\section*{Problem}

A crystal has a scalar density that is invariant under a space group.
(a) Relate the structure factors of symmetry-equivalent reflections and obtain a criterion for a reflection to be absent.
(b) Show that the criterion involves the intrinsic translation of an operation and not its position in the cell.
(c) Classify the resulting conditions.
(d) Show that the space group forces no further absences.
(e) Find the reflection conditions of $Pnma$.
(f) Evaluate the structure factors of a model of the orthorhombic perovskite LaFeO$_3$.

\section*{Premises and conventions}

\textbf{P1. Coordinates.} The cell has basis vectors $\mathbf a,\mathbf b,\mathbf c$ and volume $V$. A position is a column $\mathbf x=(x,y,z)^{\mathsf T}$ of fractional coordinates. A reflection is a row $\mathbf h=(h,k,l)$ of integers, the components of the reciprocal vector $\mathbf H=h\mathbf a^*+k\mathbf b^*+l\mathbf c^*$. The reciprocal basis is dual to the direct one, without a factor $2\pi$, so the scalar product of $\mathbf H$ with the position vector is $\mathbf h\cdot\mathbf x=hx+ky+lz$. Matrices act on positions from the left and on reflections from the right. In running text and tables, columns are written as rows.

\textbf{P2. Symmetry.} An operation $g=(W,\mathbf w)$ of the space group is an isometry $\mathbf x\mapsto W\mathbf x+\mathbf w$. Two operations compose as
\begin{equation}
(W_1,\mathbf w_1)(W_2,\mathbf w_2)=(W_1W_2,\;W_1\mathbf w_2+\mathbf w_1).
\label{eq:product}
\end{equation}
The basis is chosen so that all integer translations belong to the group and every $W$ is an integer matrix; the cell may be centred. Identifying operations that differ by an integer translation leaves a finite group $\bar G$ of order $|\bar G|$. Each $W$ has a finite order $N$, with $W^N=E$ the unit matrix. Hence $\det W=\pm1$, and $W^{-1}=W^{N-1}$ is an integer matrix too.

\textbf{P3. Density.} The scalar density $\rho$ is integrable over the cell, or consists of finitely many point scatterers per cell. For every operation of the group,
\begin{equation}
\rho(W\mathbf x+\mathbf w)=\rho(\mathbf x).
\label{eq:invariance}
\end{equation}

\textbf{P4. Scattering.} With $C$ the unit cube of fractional coordinates, the structure factor is defined with a positive sign in the exponent:
\begin{equation}
F(\mathbf h)=V\int_C\rho(\mathbf x)\,e^{2\pi i\,\mathbf h\cdot\mathbf x}\,d^3x .
\label{eq:F}
\end{equation}
Scattering is taken to be kinematic, so that the intensity of a reflection is proportional to $|F(\mathbf h)|^2$. A reflection is called systematically absent if $F(\mathbf h)=0$ for every density that satisfies P3.

\section*{Solution}

\subsection*{(a) Transformation law and absence criterion}

\textbf{Step 1.} In \eqref{eq:F} substitute $\mathbf x=W\mathbf x'+\mathbf w$. The Jacobian is $|\det W|=1$, and $\mathbf x'$ runs over $C'=W^{-1}(C-\mathbf w)$. The exponent splits according to
\begin{equation}
\mathbf h\cdot(W\mathbf x'+\mathbf w)=(\mathbf hW)\cdot\mathbf x'+\mathbf h\cdot\mathbf w ,
\end{equation}
and \eqref{eq:invariance} replaces $\rho(W\mathbf x'+\mathbf w)$ by $\rho(\mathbf x')$. Therefore
\begin{equation}
F(\mathbf h)=e^{2\pi i\,\mathbf h\cdot\mathbf w}\;V\int_{C'}\rho(\mathbf x')\,e^{2\pi i\,(\mathbf hW)\cdot\mathbf x'}\,d^3x' .
\label{eq:substituted}
\end{equation}

\textbf{Step 2.} The row $\mathbf hW$ is integral, so the integrand in \eqref{eq:substituted} is periodic under integer translations. The matrix $W^{-1}$ maps the integer lattice onto itself, so the integer translates of $C'$ fill space without overlap, as those of $C$ do. The region $C'$ can thus be cut into pieces that integer translations reassemble into $C$, with no change in the integral. The factor after the phase in \eqref{eq:substituted} is then $F(\mathbf hW)$, which gives
\begin{equation}
\boxed{F(\mathbf hW)=F(\mathbf h)\,e^{-2\pi i\,\mathbf h\cdot\mathbf w}}
\label{eq:law}
\end{equation}
The reflections $\mathbf h$ and $\mathbf hW$ consequently have equal intensities.

\textbf{Step 3.} Suppose that the operation fixes the reflection, $\mathbf hW=\mathbf h$. Both sides of \eqref{eq:law} then contain the same structure factor, and
\begin{equation}
F(\mathbf h)\left(1-e^{-2\pi i\,\mathbf h\cdot\mathbf w}\right)=0 .
\end{equation}
The bracket vanishes when $\mathbf h\cdot\mathbf w$ is an integer and is nonzero otherwise. Hence
\begin{equation}
\boxed{\mathbf hW=\mathbf h\ \text{ and }\ \mathbf h\cdot\mathbf w\notin\mathbb Z\quad\Longrightarrow\quad F(\mathbf h)=0}
\label{eq:criterion}
\end{equation}
Adding an integer translation to $\mathbf w$ changes $\mathbf h\cdot\mathbf w$ by an integer, so it suffices to examine one representative of each element of $\bar G$.

\subsection*{(b) Reduction to the intrinsic translation}

\textbf{Step 4.} Define the average over the powers of $W$,
\begin{equation}
P=\frac1N\sum_{j=0}^{N-1}W^j .
\label{eq:P}
\end{equation}
Multiplication by $W$ permutes the terms cyclically. Thus $WP=PW=P$ and $P^2=P$, so $P$ projects onto the vectors fixed by $W$. Split the translation into an intrinsic part and a location part:
\begin{equation}
\mathbf w=\mathbf w_{\rm int}+\mathbf w_{\rm loc},\qquad
\mathbf w_{\rm int}=P\mathbf w,\qquad
\mathbf w_{\rm loc}=(E-P)\mathbf w .
\end{equation}
Repeated use of \eqref{eq:product} gives
\begin{equation}
(W,\mathbf w)^N=\Bigl(E,\ \sum_{j=0}^{N-1}W^j\mathbf w\Bigr)=(E,\,N\mathbf w_{\rm int}),
\end{equation}
so $N\mathbf w_{\rm int}$ is a translation of the crystal lattice.

\textbf{Step 5.} Move the origin to $\mathbf s$, so that the new coordinates are $\mathbf x-\mathbf s$. The operation keeps its matrix and acquires the translation
\begin{equation}
\mathbf w'=\mathbf w-(E-W)\mathbf s .
\end{equation}
Since $P(E-W)=0$, we have $P\mathbf w'=P\mathbf w$: the intrinsic part is independent of the origin. The location part can be removed altogether. Shifting the summation index gives
\begin{equation}
(E-W)\sum_{j=0}^{N-1}jW^j=\sum_{j=1}^{N-1}W^j-(N-1)E=N(P-E),
\end{equation}
so the choice $\mathbf s=-N^{-1}\sum_j jW^j\mathbf w$ yields $(E-W)\mathbf s=\mathbf w_{\rm loc}$ and $\mathbf w'=\mathbf w_{\rm int}$. The location part therefore records where the symmetry element lies relative to the origin.

\textbf{Step 6.} If $\mathbf hW=\mathbf h$, then $\mathbf hW^j=\mathbf h$ for every $j$, and \eqref{eq:P} gives $\mathbf hP=\mathbf h$. It follows that $\mathbf h\cdot\mathbf w=(\mathbf hP)\cdot\mathbf w=\mathbf h\cdot\mathbf w_{\rm int}$. By \eqref{eq:criterion}, a nonzero structure factor requires the reflection condition
\begin{equation}
\boxed{\mathbf h\cdot\mathbf w_{\rm int}\in\mathbb Z\quad\text{for every operation with }\mathbf hW=\mathbf h}
\label{eq:condition}
\end{equation}
This condition is independent of the origin. A pure rotation or a pure mirror has $\mathbf w_{\rm int}=0$ and imposes no restriction, wherever it lies in the cell.

\subsection*{(c) Integral, zonal and serial conditions}

\textbf{Step 7.} The equation $\mathbf hP=\mathbf h$ implies $\mathbf hW=\mathbf hPW=\mathbf h$, so with Step 6 the fixed reflections are the integer rows in the row space of $P$. That space is spanned by the rows of the integer matrix $NP$. The fixed reflections therefore form a lattice whose dimension $r$ is the multiplicity of the eigenvalue $1$ of $W$. Because $W$ represents an isometry, $\mathbf hW=\mathbf h$ means that the vector $\mathbf H$ is itself left unchanged by it.

A linear isometry is either a rotation through an angle $\varphi$, with eigenvalues $1,e^{\pm i\varphi}$, or such a rotation followed by inversion, with eigenvalues $-1,-e^{\pm i\varphi}$. Four cases result.

\textbf{Identity, $r=3$: integral conditions.} Here $P=E$, the operation is a centring translation $\mathbf w_{\rm int}=\mathbf w$, and \eqref{eq:condition} applies to all reflections.
\begin{center}
\begin{tabular}{lll}
\hline
Centring & $\mathbf w_{\rm int}$ & Condition on $hkl$\\
\hline
$C$ & $(\frac12,\frac12,0)$ & $h+k$ even\\
$I$ & $(\frac12,\frac12,\frac12)$ & $h+k+l$ even\\
$F$ & $(0,\frac12,\frac12)$, $(\frac12,0,\frac12)$, $(\frac12,\frac12,0)$ & $h,k,l$ of equal parity\\
$R$ (obverse) & $(\frac23,\frac13,\frac13)$, $(\frac13,\frac23,\frac23)$ & $-h+k+l$ divisible by 3\\
\hline
\end{tabular}
\end{center}
In the last row, $2h+k+l$ and $-h+k+l$ differ by $3h$. The second vector equals twice the first up to an integer translation and adds nothing.

\textbf{Mirror or glide, $r=2$: zonal conditions.} This is the improper case with $\varphi=\pi$, and the fixed reflections fill the reciprocal lattice plane parallel to the mirror. Take $\mathbf a$ and $\mathbf b$ in the plane and $\mathbf c$ normal to it, so that the zone is $hk0$. An $a$ glide, with $\mathbf w_{\rm int}=(\frac12,0,0)$, requires even $h$, and a $b$ glide requires even $k$. An $n$ glide, with $(\frac12,\frac12,0)$, requires even $h+k$. A $d$ glide, with $(\frac14,\pm\frac14,0)$, requires $h\pm k$ to be divisible by 4.

\textbf{Rotation or screw, $r=1$: serial conditions.} The fixed reflections form the reciprocal lattice row along the axis. Take $\mathbf c$ as the shortest lattice translation along the axis, with $\mathbf a$ and $\mathbf b$ normal to it, so that the row is $00l$. A screw $N_m$ has $\mathbf w_{\rm int}=(0,0,m/N)$. Then $lm/N$ must be an integer, which means that $l$ is a multiple of $N/\gcd(N,m)$. For $2_1$, $l$ is even.

\textbf{Inversion and the remaining rotoinversions, $r=0$.} No eigenvalue equals $1$, so $P=0$. No reflection other than $000$ is fixed, and no condition arises.

\subsection*{(d) Completeness of the criterion}

\textbf{Step 8.} Place a unit point scatterer at each image of a point $\mathbf x$ under $\bar G$. This density satisfies P3, and its structure factor is the geometric factor
\begin{equation}
A(\mathbf h,\mathbf x)=\sum_{g\in\bar G}e^{2\pi i\,\mathbf h\cdot(W\mathbf x+\mathbf w)} .
\label{eq:A}
\end{equation}
Let $S$ be the subgroup of $\bar G$ that fixes $\mathbf h$, and put $\chi(s)=e^{2\pi i\,\mathbf h\cdot\mathbf w_s}$ for $s\in S$. By \eqref{eq:product} and $\mathbf hW_1=\mathbf h$,
\begin{equation}
\chi(s_1s_2)=e^{2\pi i\,\mathbf h\cdot(W_1\mathbf w_2+\mathbf w_1)}=\chi(s_1)\chi(s_2).
\end{equation}
Thus $\chi$ is a one-dimensional representation of $S$, and \eqref{eq:condition} states that it is the trivial one. Multiplying $\sum_s\chi(s)$ by any $\chi(s_0)$ permutes its terms and leaves it unchanged. The sum is therefore zero for nontrivial $\chi$, while for trivial $\chi$ it equals $|S|$.

\textbf{Step 9.} Write each element of $\bar G$ as $s g_\nu$, where the $g_\nu$ represent the $|\bar G|/|S|$ right cosets of $S$. Equation \eqref{eq:A} factorises:
\begin{equation}
A(\mathbf h,\mathbf x)=\Bigl[\sum_{s\in S}\chi(s)\Bigr]\sum_\nu e^{2\pi i\,\mathbf h\cdot\mathbf w_\nu}\,e^{2\pi i\,(\mathbf hW_\nu)\cdot\mathbf x}.
\end{equation}
The rows $\mathbf hW_\nu$ are distinct, because $\mathbf hW_\nu=\mathbf hW_\mu$ would put $g_\nu g_\mu^{-1}$ in $S$. Plane waves with distinct integer rows are orthonormal on $C$. For trivial $\chi$ this gives
\begin{equation}
\int_C|A(\mathbf h,\mathbf x)|^2\,d^3x=|S|^2\,\frac{|\bar G|}{|S|}=|S|\,|\bar G|>0 ,
\end{equation}
so some position $\mathbf x$ yields an invariant density with $F(\mathbf h)\neq0$. Under P1--P4, a reflection is therefore systematically absent if and only if it violates \eqref{eq:condition}.

\subsection*{(e) The group $Pnma$}

\textbf{Step 10.} The lattice is primitive orthorhombic, so there is no integral condition. With the origin at an inversion centre, $\bar G$ consists of the eight operations below. Each $W$ is diagonal with entries $\pm1$, so $P=(E+W)/2$. The intrinsic part keeps those components of $\mathbf w$ whose coordinate is not reversed, and a fixed reflection has zero index along every reversed coordinate.
\begin{center}
\begin{tabular}{clllll}
\hline
No. & Image of $(x,y,z)$ & Type & $\mathbf w_{\rm int}$ & Fixed $\mathbf h$ & Condition\\
\hline
1 & $x,\ y,\ z$ & identity & $0$ & $hkl$ & none\\
2 & $\frac12-x,\ -y,\ \frac12+z$ & $2_1\parallel\mathbf c$ & $(0,0,\frac12)$ & $00l$ & $l$ even\\
3 & $-x,\ \frac12+y,\ -z$ & $2_1\parallel\mathbf b$ & $(0,\frac12,0)$ & $0k0$ & $k$ even\\
4 & $\frac12+x,\ \frac12-y,\ \frac12-z$ & $2_1\parallel\mathbf a$ & $(\frac12,0,0)$ & $h00$ & $h$ even\\
5 & $-x,\ -y,\ -z$ & $\bar1$ & $0$ & $000$ & none\\
6 & $\frac12+x,\ y,\ \frac12-z$ & $a\perp\mathbf c$ & $(\frac12,0,0)$ & $hk0$ & $h$ even\\
7 & $x,\ \frac12-y,\ z$ & $m\perp\mathbf b$ & $0$ & $h0l$ & none\\
8 & $\frac12-x,\ \frac12+y,\ \frac12+z$ & $n\perp\mathbf a$ & $(0,\frac12,\frac12)$ & $0kl$ & $k+l$ even\\
\hline
\end{tabular}
\end{center}
The translation $(0,\frac12,0)$ of operation 7 is a pure location part, which places the mirror at $y=\frac14$. The three serial conditions are special cases of the two zonal ones, so the full set reduces to
\begin{equation}
\boxed{0kl:\ k+l\ \text{even};\qquad hk0:\ h\ \text{even}}
\label{eq:pnma}
\end{equation}
The product of the two glides is operation 3, up to an integer translation. Operations 1, 3, 6 and 8 form the subgroup $Pn2_1a$, which lacks the inversion but has the same conditions \eqref{eq:pnma}. Systematic absences thus do not distinguish these two groups.

\textbf{Step 11.} Put $X=2\pi hx$, $Y=2\pi ky$, $Z=2\pi lz$, $p=(-1)^{h+l}$ and $q=(-1)^k$. Up to integer translations, images 5 to 8 are the negatives of images 1 to 4. The exponentials in \eqref{eq:A} therefore pair into cosines:
\begin{equation}
\tfrac12A=\cos(X+Y+Z)+p\cos(X+Y-Z)+q\cos(X-Y+Z)+pq\cos(X-Y-Z).
\label{eq:cosines}
\end{equation}
The addition theorems give
\begin{equation}
\begin{aligned}
\tfrac12A={}&(1+p)(1+q)\cos X\cos Y\cos Z-(1+p)(1-q)\sin X\sin Y\cos Z\\
&-(1-p)(1+q)\sin X\cos Y\sin Z-(1-p)(1-q)\cos X\sin Y\sin Z ,
\end{aligned}
\end{equation}
and one term survives in each parity class:
\begin{equation}
A=\begin{cases}
\phantom{-}8\cos X\cos Y\cos Z, & h+l\ \text{even},\ k\ \text{even},\\
-8\sin X\sin Y\cos Z, & h+l\ \text{even},\ k\ \text{odd},\\
-8\sin X\cos Y\sin Z, & h+l\ \text{odd},\ k\ \text{even},\\
-8\cos X\sin Y\sin Z, & h+l\ \text{odd},\ k\ \text{odd}.
\end{cases}
\label{eq:classes}
\end{equation}
Such a product vanishes for all $\mathbf x$ precisely when one of its sines carries a zero index. This happens for $h=0$ in the second and third lines, where $k+l$ is then odd, and for $l=0$ in the third and fourth lines, where $h$ is then odd. These are the violations of \eqref{eq:pnma}, in agreement with Step 9.

\subsection*{(f) Numerical illustration: a model of LaFeO$_3$}

Take a perovskite model of composition LaFeO$_3$ and symmetry $Pnma$. Its sites, coordinates and scattering weights are assumed parameters, and the resulting numbers belong to this model. Each atom is a point scatterer whose weight $f_j$ is set equal to its atomic number, so that $F$ is in electrons. The multiplicity $M_j$ is the number of distinct images of site $j$ in the cell.
\begin{center}
\begin{tabular}{lcccccc}
\hline
Site & Fixed by & $M_j$ & $x$ & $y$ & $z$ & $f_j$\\
\hline
La & mirror & 4 & 0.03 & $\frac14$ & 0.99 & 57\\
Fe & inversion & 4 & 0 & 0 & $\frac12$ & 26\\
O1 & mirror & 4 & 0.49 & $\frac14$ & 0.07 & 8\\
O2 & identity & 8 & 0.28 & 0.04 & 0.72 & 8\\
\hline
\end{tabular}
\end{center}
The cell holds four formula units. The sum \eqref{eq:A} visits each distinct image $8/M_j$ times, so
\begin{equation}
F(\mathbf h)=\sum_j f_j\,\frac{M_j}{8}\,A(\mathbf h,\mathbf x_j),
\label{eq:model}
\end{equation}
and $F(000)=428$. At the Fe site $X=Y=0$ and $Z=\pi l$. By \eqref{eq:classes}, iron contributes $4f_{\rm Fe}(-1)^l$ when $h+l$ and $k$ are both even, and zero otherwise.

The reflection $210$ is fixed by the $a$ glide, with $\mathbf h\cdot\mathbf w_{\rm int}=1$, and is allowed. The second line of \eqref{eq:classes} gives
\begin{equation}
\begin{aligned}
F(210)&=-4f_{\rm La}\sin4\pi x_{\rm La}-4f_{\rm O}\sin4\pi x_{\rm O1}-8f_{\rm O}\sin4\pi x_{\rm O2}\,\sin2\pi y_{\rm O2}\\
&=-74.06.
\end{aligned}
\end{equation}
The other reflections follow from \eqref{eq:model} in the same way. The second column below names the mirror or glide that fixes $\mathbf h$, the column O adds both oxygen sites, and each entry is rounded separately.
\begin{center}
\begin{tabular}{cccrrrr}
\hline
$hkl$ & Plane & $\mathbf h\cdot\mathbf w_{\rm int}$ & La & Fe & O & $F$\\
\hline
$101$ & $m$ & 0 & $223.52$ & $-104.00$ & $-26.65$ & $92.87$\\
$102$ & $m$ & 0 & $5.35$ & 0 & $-24.69$ & $-19.34$\\
$011$ & $n$ & 1 & $14.32$ & 0 & $2.01$ & $16.33$\\
$012$ & $n$ & $\frac32$ & 0 & 0 & 0 & 0\\
$210$ & $a$ & 1 & $-83.93$ & 0 & $9.87$ & $-74.06$\\
$110$ & $a$ & $\frac12$ & 0 & 0 & 0 & 0\\
$111$ & none & -- & $-42.64$ & 0 & $1.11$ & $-41.53$\\
$\bar111$ & none & -- & $42.64$ & 0 & $-1.11$ & $41.53$\\
\hline
\end{tabular}
\end{center}
The reflections $012$ and $110$ vanish site by site, because the images of each site form an invariant density on their own. The last two rows illustrate \eqref{eq:law}: operation 8 sends $111$ to $\bar111$ with $\mathbf h\cdot\mathbf w=\frac32$, so $F(\bar111)=-F(111)$. Here the half-integer product changes a sign without causing an absence, since the reflection is not fixed.

To separate the roles of the two glides, move La to $y=\frac14+\delta$, with an assumed $\delta=0.005$, and generate its four positions with operations 1, 4, 5 and 8. These operations form the subgroup $P2_1/n\,1\,1$, and at $\delta=0$ they reproduce the original La positions. Iron and oxygen stay in place and still contribute nothing to $110$. The La contribution consists of the first and last terms of \eqref{eq:cosines}, with $pq=1$, so
\begin{equation}
\begin{aligned}
F(110)&=2f_{\rm La}\left[\cos2\pi\bigl(x_{\rm La}+\tfrac14+\delta\bigr)+\cos2\pi\bigl(x_{\rm La}-\tfrac14-\delta\bigr)\right]\\
&=-4f_{\rm La}\cos(2\pi x_{\rm La})\sin(2\pi\delta)=-7.03.
\end{aligned}
\end{equation}
The loss of the $a$ glide thus makes $110$ appear, while the retained $n$ glide keeps $F(012)=0$ and the retained screw along $\mathbf a$ keeps $F(100)=0$.

How fast does an absent reflection appear once its glide is lost? The plot shows $F(110)$ and, from the same two terms with $pq=-1$, $F(120)=4f_{\rm La}\sin(2\pi x_{\rm La})\sin(4\pi\delta)$ against the displacement, at fixed $f_{\rm La}=57$ and $x_{\rm La}=0.03$. Both pass linearly through zero at $\delta=0$, where the $a$ glide is restored, so their intensities grow as $\delta^2$ for small displacements, while $012$ and $100$ stay absent for every $\delta$.

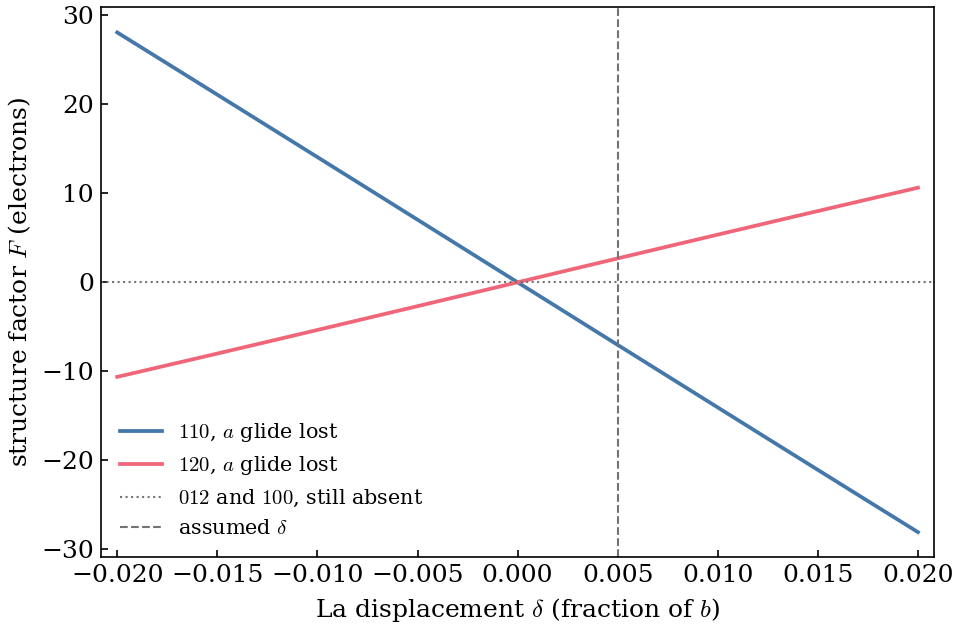

